# How does the trimethylaluminium uptake of a polystyrene film respond to pressure, time, thickness and temperature?

## Question

I expose a polystyrene film of thickness $h$ = 200 nm on silicon to trimethylaluminium (TMA) at pressure $p$ = 100 Pa and temperature $T$ = 350 K for a time $t$ = 10 s. Suppose the TMA dissolves without reacting. How much more or less does the film hold at the end of the pulse if I

1. double the pressure or the time,
2. double the pressure and halve the time, keeping the dose $pt$,
3. change the thickness,
4. remove the substrate, so that both faces are exposed,
5. heat to $T'$ = 370 K?

Can I predict the answers before solving the whole diffusion problem?

## Answer

### Model

Take an isothermal, initially empty film that does not swell, with a diffusivity $D$ independent of concentration. The exposed face, $x=0$, is in equilibrium with the gas from the start. Sorption is linear, so the number density there is $Sp$, with solubility $S$. The silicon seals the face $x=h$. The number density $c(x,t)$ then obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=Sp,\qquad \left.\frac{\partial c}{\partial x}\right|_{x=h}=0 .$$

The uptake $M=\int_0^h c\,dx$ counts molecules per unit film area and saturates at $M_\infty=Sph$.

Assume $D$ = 100 nm²/s and $S$ = 0.001 nm⁻³ Pa⁻¹ at the starting temperature. All numerical results below belong to this model and are not measured properties of TMA in polystyrene.

### First by reasoning

Define the penetration depth $\ell=\sqrt{Dt}$. For $\ell\ll h$, treat the film as a half-space, where the solution is $c=Sp\,\operatorname{erfc}(x/2\ell)$. Since $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt\pi$,

$$M\simeq2Sp\sqrt{\frac{Dt}{\pi}},\qquad \frac{M}{M_\infty}\simeq\frac2h\sqrt{\frac{Dt}{\pi}} .\tag{1}$$

Your pulse gives $\ell$ = 31.6 nm and a reference uptake $M_0$ = 3.57 nm⁻², which is 17.8 % of saturation. Equation (1) is a surface density times a depth, so ask which of the two each change affects.

**1. Pressure or time.** Doubling $p$ doubles the surface density at unchanged depth, and $M$ doubles. Doubling $t$ increases the depth, and hence $M$, by $\sqrt2$.

**2. Fixed dose.** Because $M\propto p\sqrt t=(pt)/\sqrt t$, the shorter, stronger pulse loads $\sqrt2$ times as much. The dose does not determine the uptake.

**3. Thickness.** Neither factor contains $h$. Doubling or halving the thickness leaves $M$ unchanged while $\ell\ll h$, and halves or doubles the filled fraction. A film of thickness $h/8$, however, has a capacity of 2.50 nm⁻², less than $M_0$. Its uptake must fall, to at most 0.701 of the reference.

**4. Two faces.** By symmetry no flux crosses the midplane, so the film acts as two sealed films of thickness $h/2$. The early uptake doubles and the capacity stays the same.

**5. Temperature.** Assume Arrhenius diffusion with activation energy $E$, and $S\propto e^{Q/k_BT}$, where $Q>0$ means exothermic sorption. With $b=1/(k_BT)-1/(k_BT')>0$ and primes marking the heated film,

$$\frac{D'}{D}=e^{Eb},\qquad \frac{S'}{S}=e^{-Qb},\qquad \frac{M'}{M}\simeq e^{(E/2-Q)b}.\tag{2}$$

The diffusivity enters under a square root, so heating at fixed pressure raises the early uptake if $E>2Q$ and lowers it if $E<2Q$. For assumed values $E$ = 0.9 eV and $Q$ = 0.3 eV, $D$ is multiplied by 5.02 and $S$ by 0.584, a net gain. An assumed $Q$ = 0.6 eV turns the gain into a loss.

### Then by calculation

To include the sealed face, add mirror images of the half-space solution:

$$\frac{c}{Sp}=\sum_{n=0}^\infty(-1)^n\left[\operatorname{erfc}\frac{2nh+x}{2\ell}+\operatorname{erfc}\frac{2(n+1)h-x}{2\ell}\right].$$

At $x=0$ the sum telescopes to 1, and at $x=h$ the slopes in each bracket cancel. Integrating over the film, with $\tau=Dt/h^2$, gives

$$M=2Sp\sqrt{\frac{Dt}{\pi}}\;G(\tau),\qquad G(\tau)=1+2\sqrt\pi\sum_{n=1}^\infty(-1)^n\operatorname{ierfc}\frac{n}{\sqrt\tau},\tag{3}$$

where

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}y\,dy=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z .$$

The terms alternate in sign and decrease in size, so

$$0<1-G<2\sqrt\pi\,\operatorname{ierfc}(1/\sqrt\tau).$$

Equation (1) therefore overestimates the uptake, with an error bound that grows with $\tau$. The table compares the predictions with equation (3).

| Change | $\tau$ | $M/M_0$, reasoned | $M/M_0$, from (3) |
|---|---|---|---|
| $2p$ | 0.0250 | 2 | 2.000 |
| $2t$ | 0.0500 | $\sqrt2$ | 1.414 |
| $2p$ and $t/2$ | 0.0125 | $\sqrt2$ | 1.414 |
| $2h$ | 0.00625 | 1 | 1.000 |
| $h/2$ | 0.100 | 1 | 1.000 |
| $h/8$ | 1.60 | at most 0.701 | 0.690 |
| Both faces ($\tau$ from $h/2$) | 0.100 | 2 | 2.000 |
| Heated, $Q$ = 0.3 eV | 0.125 | 1.308 | 1.308 |
| Heated, $Q$ = 0.6 eV | 0.125 | 0.764 | 0.764 |

In every row except $h/8$, $\tau$ is no larger than in the heated film, where the bound on $1-G$ is 3.7 × 10⁻⁵. The $h/8$ film is 98.4 % saturated, so its capacity sets its uptake.

### The effect of heating can change sign

For $Q$ = 0.3 eV, heating multiplies the early uptake by 1.31 but the saturated uptake by $S'/S$ = 0.584. The two uptake curves must therefore cross. By equations (2) and (3), they meet where

$$e^{(E/2-Q)b}\,G(e^{Eb}\tau)=G(\tau),$$

with $\tau$ referring to the unheated film. The root is $\tau$ = 0.251, a pulse of 100 s. The same heating that adds 31 % to the uptake in your 10 s pulse removes 42 % from it at saturation.

The plot below shows the full uptake against pulse length for $h$ = 200 nm and $p$ = 100 Pa, at 350 K and heated to 370 K with $E$ = 0.9 eV. Each film follows the $\sqrt t$ law of equation (1), drawn for the unheated one, until it nears saturation, which the heated film reaches sooner and at a lower level. With $Q$ = 0.3 eV the heated curve starts above the unheated one and crosses it at 100 s, whereas with $Q$ = 0.6 eV it lies below throughout.

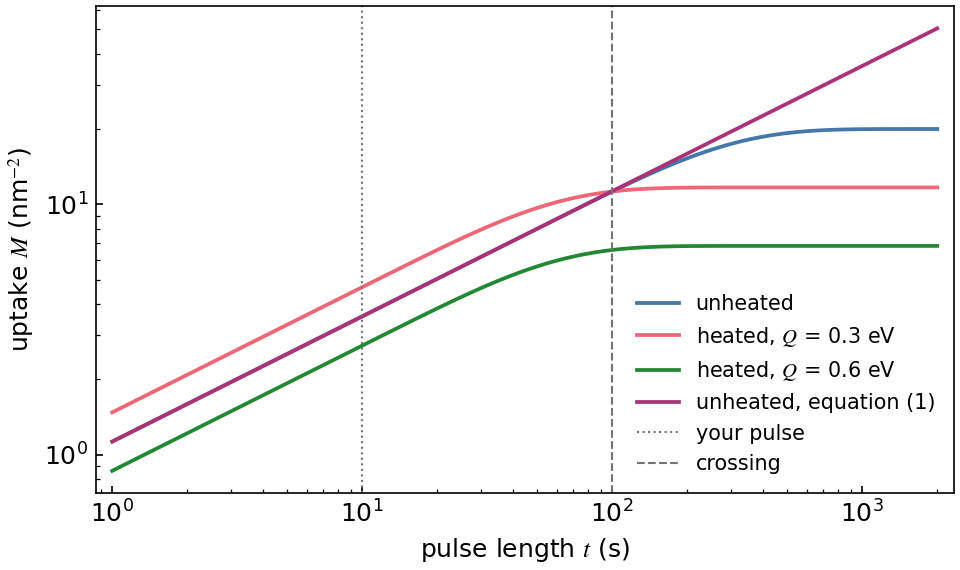

